# Taking the polarity out of a zinc-blende gap

In diamond-structure crystals such as germanium, the two atoms of the cell are identical. In zinc blende they differ, and part of the gap comes from that difference. A tight-binding model of a direct-gap zinc-blende semiconductor lets us separate this part at $\Gamma$, where $s$ and $p$ states don't mix and each pair of atomic levels forms its own two-level problem. Lengths in the drawing have the same scale in all directions, so the energy axis also measures the uprights.

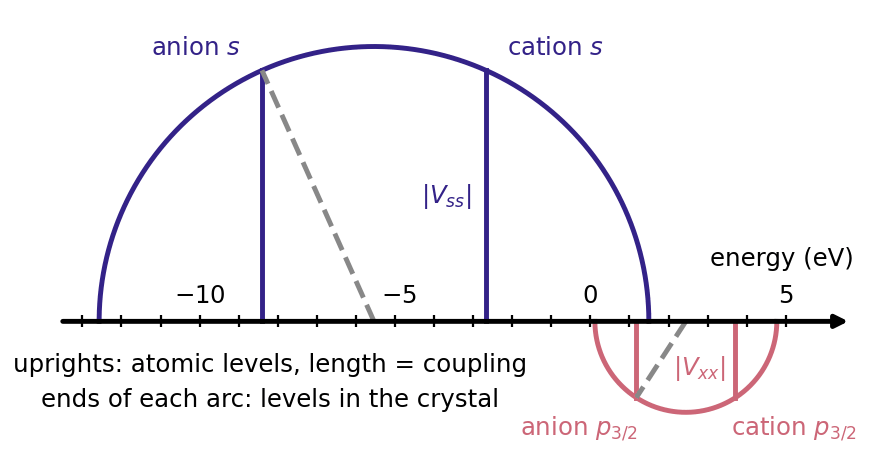

## What carries over

The left end of the salmon arc is the filled valence top; the right end of the blue arc is the empty conduction level. The gap is therefore the stretch of axis that the two arcs share. Read off its width before going on.

Now make the atoms alike, holding the mean levels and couplings fixed. In each arc the two uprights slide together at the centre, and the dashed radius turns upright. The centres stay put, and so does the order of the levels:

- empty $s$ level: $-5.54 + 6.42 = 0.88$ eV
- filled $p$ level: $2.44 - 1.95 = 0.49$ eV

The nonpolar gap is about 0.4 eV. Compare it with your reading: most of the gap at $\Gamma$ is due to polarity. This limit is not real germanium, which has its own levels and couplings.

## What changes, and how fast

With $\Delta$ the distance from an arc's centre to either upright and $V$ the upright's length, the radius exceeds its nonpolar value by

$$\sqrt{\Delta^2+V^2}-|V| \approx \frac{\Delta^2}{2|V|}.$$

Both excesses widen the gap, and both grow quadratically while $\Delta$ is well below $|V|$. So for a crystal with half the polarity, both $\Delta$ halved, add only about a quarter of the difference between your reading and 0.4 eV. You should land near 0.65 eV, well short of midway between the two gaps.

A run of the calculation behind this took 0.19 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
